\section*{Index and effective width of a multimode coupler from its imaging lengths}

A multimode interference guide reproduces its input as several copies at definite lengths. Here those lengths are derived and then used backwards, to find the parameters of a model of an indium phosphide $4\times4$ coupler drawn 20 $\mu$m wide for a vacuum wavelength $\lambda$ of 1550 nm.

\subsection*{The problem}

The model is a lossless scalar guide of effective index $n$, with one vertical mode and a lateral field that vanishes at $x=0$ and $x=W$. The effective width is $W=w+\delta$, where $w$ is the drawn width. The unknowns $n$ and $\delta$ are taken to be the same for every width and lateral mode.

The input is one spot, narrow enough that copies at different positions do not overlap. Under \emph{general} excitation its position is such that no two copies coincide. Under \emph{paired} excitation it has an even profile centred at $W/3$, and under \emph{symmetric} excitation an even profile centred at $W/2$.

The following readings are made for this exercise and rounded to the micrometre. They give the length $L_i$ at which the fourfold image forms under general excitation in five test guides.

\begin{center}
\begin{tabular}{lccccc}
\hline
Drawn width $w_i$ ($\mu$m) & 12 & 16 & 20 & 24 & 28 \\
Image length $L_i$ ($\mu$m) & 317 & 552 & 859 & 1226 & 1666 \\
\hline
\end{tabular}
\end{center}

Two further readings in the 20 $\mu$m guide put the fourfold image at 285 $\mu$m for paired and 216 $\mu$m for symmetric excitation. Each length has an independent error of zero mean and standard deviation $\sigma=2$ $\mu$m. Widths and wavelength are taken as free of error until the last section. We want $n$, $\delta$ and the length of the coupler, each with its uncertainty. The results describe this model and these readings, not the material.

\subsection*{From parameters to lengths}

Take fields proportional to $e^{i(\beta z-\omega t)}$ and put $k=2\pi/\lambda$. The modes are $\sin(m\pi x/W)$ with $m=1,2,\dots$ We assume the paraxial limit, $m\lambda/(2nW)\ll1$ for all excited modes, so that
\begin{equation}
\beta_m=\sqrt{k^2n^2-\left(\frac{m\pi}{W}\right)^2}\simeq kn-\frac{m^2\pi\lambda}{4nW^2}.
\end{equation}
The beat length of the two lowest modes is then
\begin{equation}
L_\pi=\frac{\pi}{\beta_1-\beta_2}=\frac{4nW^2}{3\lambda}.
\label{eq:beat}
\end{equation}
Put $u=x/W$ and extend the input $\psi_0(u)$ to an odd function of period 2, with Fourier coefficients $c_m$. Without the common factor $e^{iknz}$, the field is
\begin{equation}
\psi(u,z)=\sum_{m=-\infty}^{\infty}c_m\,e^{i\pi mu}\exp\left(-\frac{i\pi m^2z}{3L_\pi}\right).
\label{eq:field}
\end{equation}

Let $j$ run over the $N$ values $N,N+2,\dots,3N-2$. For these, $e^{i\pi j^2/(4N)}$ is unchanged by $j\to j+2N$. Its sum, the quadratic Gauss sum $\sqrt N\,e^{i\pi/4}$, is therefore unchanged by $j\to j-2m$. Expanding the square $(j-2m)^2$ gives
\begin{equation}
e^{-i\pi m^2/N}=\frac{e^{-i\pi/4}}{\sqrt N}\sum_j e^{i\pi j^2/(4N)}\,e^{-i\pi mj/N}.
\end{equation}
In Eq.~\eqref{eq:field} the last factor acts as a shift by $j/N$, so
\begin{equation}
\psi\left(u,\frac{3L_\pi}{N}\right)=\frac{e^{-i\pi/4}}{\sqrt N}\sum_j e^{i\pi j^2/(4N)}\,\psi_0\left(u-\frac jN\right).
\label{eq:images}
\end{equation}
Each period of $\psi_0$ holds the spot and its negative mirror image. Equation~\eqref{eq:images} thus puts $2N$ copies in a period and $N$ inside the guide, each with $1/N$ of the power. For $N=4$, an input at any of $u=1/8,3/8,5/8,7/8$ is imaged on all four positions: this is the $4\times4$ coupler.

Now centre an even spot at $u=1/p$, and use Eq.~\eqref{eq:images} with $N$ replaced by a multiple $M$ of $p$. The positive copy $j$, at $u=1/p+j/M$, coincides with the negative copy $j'=j+2M/p$. With $r=Mu$, their combined power fraction is
\begin{equation}
P=\frac1M\left|e^{i\pi j^2/(4M)}-e^{i\pi j'^2/(4M)}\right|^2=\frac4M\sin^2\frac{\pi r}{2p}.
\end{equation}
For paired excitation take $p=3$ and $M=3N$; for symmetric excitation take $p=2$ and $M=4N$. In both cases $r$ is even and $P$ is either zero or $1/N$, so $N$ equal images remain. The three imaging lengths are
\begin{equation}
L_{\mathrm{gen}}=\frac{3L_\pi}{N},\qquad L_{\mathrm{pair}}=\frac{L_\pi}{N},\qquad L_{\mathrm{sym}}=\frac{3L_\pi}{4N}.
\label{eq:lengths}
\end{equation}

\subsection*{From lengths to parameters}

All three lengths contain $n$ and $W$ through the single product $nW^2$. Readings at one width therefore cannot separate the two, whichever excitations are combined. We fit the width series and keep the paired and symmetric readings as a check.

For $N=4$ and general excitation, Eqs.~\eqref{eq:beat} and \eqref{eq:lengths} give $L=n(w+\delta)^2/\lambda$. A square root turns this into a straight line:
\begin{equation}
y\equiv\sqrt{\lambda L}=\sqrt n\,(w+\delta).
\end{equation}
Errors are carried to first order throughout. A length error $\Delta L_i$ gives $\Delta y_i=\lambda\,\Delta L_i/(2y_i)$, so $y_i$ has variance $\lambda\sigma^2/(4L_i)$. Its reciprocal serves as the weight $g_i$, which is held fixed:
\begin{equation}
g_i=\frac{4L_i}{\lambda\sigma^2},\quad S_0=\sum_i g_i,\quad \bar w=\frac{1}{S_0}\sum_i g_iw_i,\quad S_2=\sum_i g_i(w_i-\bar w)^2.
\end{equation}
Minimising $\chi^2=\sum_i g_i[y_i-a-b(w_i-\bar w)]^2$ gives
\begin{equation}
a=\frac{1}{S_0}\sum_i g_iy_i,\qquad b=\frac{1}{S_2}\sum_i g_i(w_i-\bar w)\,y_i,
\label{eq:fit}
\end{equation}
and comparison with the straight line gives
\begin{equation}
n=b^2,\qquad \delta=\frac ab-\bar w.
\label{eq:params}
\end{equation}
The readings yield $\bar w=22.919$ $\mu$m, $a=41.693$ $\mu$m and $b=1.7925$, with $\chi^2=2.9$ for three degrees of freedom.

\subsection*{How random errors carry through}

Equation~\eqref{eq:fit} is linear in the independent $y_i$, whose variances are $1/g_i$. Hence $a$ has variance $1/S_0$ and $b$ has variance $1/S_2$. Their covariance is proportional to $\sum_i g_i(w_i-\bar w)$, which vanishes by the definition of $\bar w$. Differentiating Eq.~\eqref{eq:params},
\begin{equation}
\Delta n=2b\,\Delta b,\qquad \Delta\delta=\frac{\Delta a}{b}-\frac{a\,\Delta b}{b^2},
\label{eq:shift}
\end{equation}
and averaging the squares and the product gives
\begin{equation}
\sigma_n^2=\frac{4b^2}{S_2},\qquad
\sigma_\delta^2=\frac{1}{b^2S_0}+\frac{a^2}{b^4S_2},\qquad
\mathrm{cov}(n,\delta)=-\frac{2a}{bS_2}.
\end{equation}
Both variances diverge as the widths draw together and $S_2\to0$, which recovers the ambiguity of a single width. With one standard deviation as the uncertainty, the inferred parameters are
\begin{equation}
n=3.213\pm0.013,\qquad \delta=(0.340\pm0.049)\ \mu\mathrm{m}.
\end{equation}
Their correlation coefficient, $\mathrm{cov}(n,\delta)/(\sigma_n\sigma_\delta)$, is $-0.978$. It is negative because a higher index can be offset by a narrower guide.

\subsection*{The length of the coupler}

At a drawn width $w$ the fitted line has the value $y=a+b(w-\bar w)$. Since $a$ and $b$ are uncorrelated,
\begin{equation}
L=\frac{y^2}{\lambda},\qquad \sigma_L=\frac{2y}{\lambda}\sqrt{\frac1{S_0}+\frac{(w-\bar w)^2}{S_2}}.
\end{equation}
The 20 $\mu$m coupler has $W=20.34$ $\mu$m and needs a length $L=(857.6\pm1.0)$ $\mu$m. Its beat length is $L_\pi=4L/3=(1143.5\pm1.3)$ $\mu$m.

Treating $n$ and $\delta$ as independent would give the uncertainty
\begin{equation}
L\sqrt{\left(\frac{\sigma_n}{n}\right)^2+\left(\frac{2\sigma_\delta}{W}\right)^2}=5.4\ \mu\mathrm{m},
\end{equation}
more than five times $\sigma_L$. A length tolerance computed from $n$ and $\delta$ must therefore include their covariance.

The uncertainty of the fitted length is plotted against the drawn width $w$, with and without the covariance, for the same five readings at $\lambda=1550$ nm. With the covariance, $\sigma_L$ stays below the error $\sigma=2$ $\mu$m of a single reading over the whole range of the test guides. Without it, the estimate lies above $\sigma$ throughout that range and grows steadily with the width.

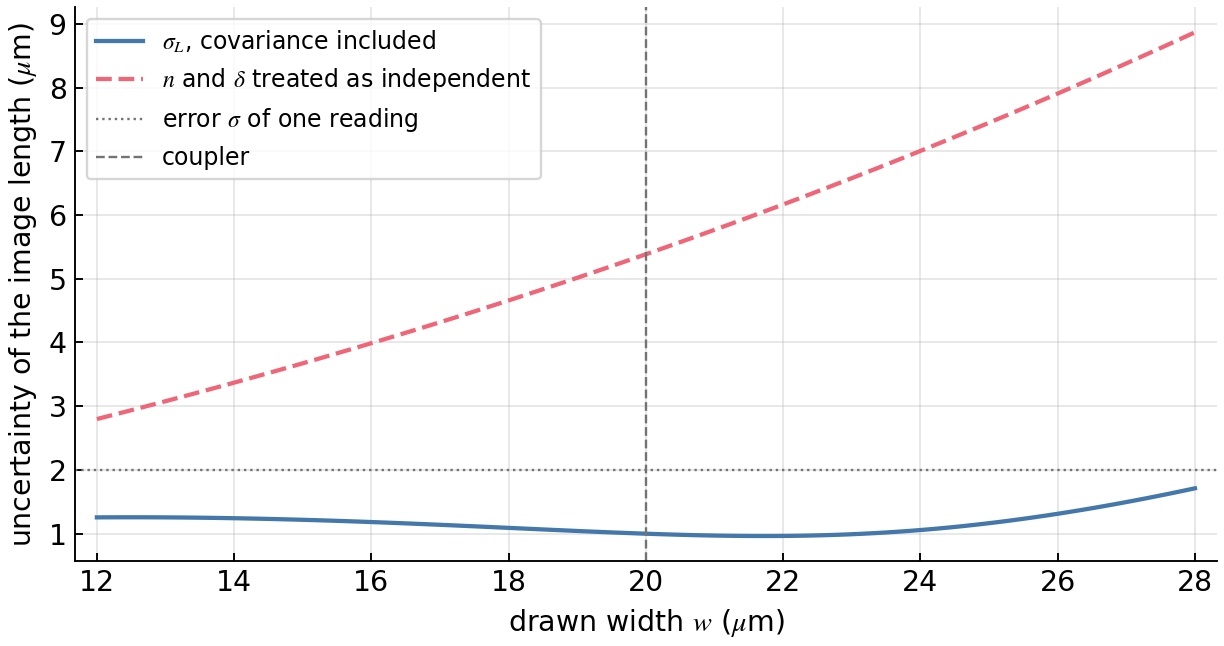

Equation~\eqref{eq:lengths} predicts the paired image at $L/3=285.9$ $\mu$m and the symmetric image at $L/4=214.4$ $\mu$m. Both readings withheld from the fit lie within $\sigma$ of these predictions.

\subsection*{Errors shared by all readings}

If the wavelength used in the analysis is too large by a factor $1+\epsilon$, then $a$ and $b$ both grow by $\sqrt{1+\epsilon}$. The inferred index grows by $1+\epsilon$ and $\delta$ is unchanged. If every recorded width is too large by the same amount, $\bar w$ rises and $\delta$ falls by that amount, while $n$ is unchanged. Neither error alters $\chi^2$, so the quality of the fit cannot reveal them.

An offset $\ell$ common to all lengths gives $\Delta y_i=\lambda\ell/(2y_i)$. Inserting these in place of $y_i$ in Eq.~\eqref{eq:fit} gives $\Delta a$ and $\Delta b$, and Eq.~\eqref{eq:shift} converts them. An assumed offset of 2 $\mu$m changes the index by $-0.0076$ and $\delta$ by $50$ nm.

Finally, a width change $\Delta w$ in a fabricated coupler moves its image by $2L\,\Delta w/W$. This displacement equals $\sigma_L$ at $\Delta w=W\sigma_L/(2L)=12$ nm. Beyond that departure from the test guides, the width error displaces the image by more than the standard deviation of the fitted length.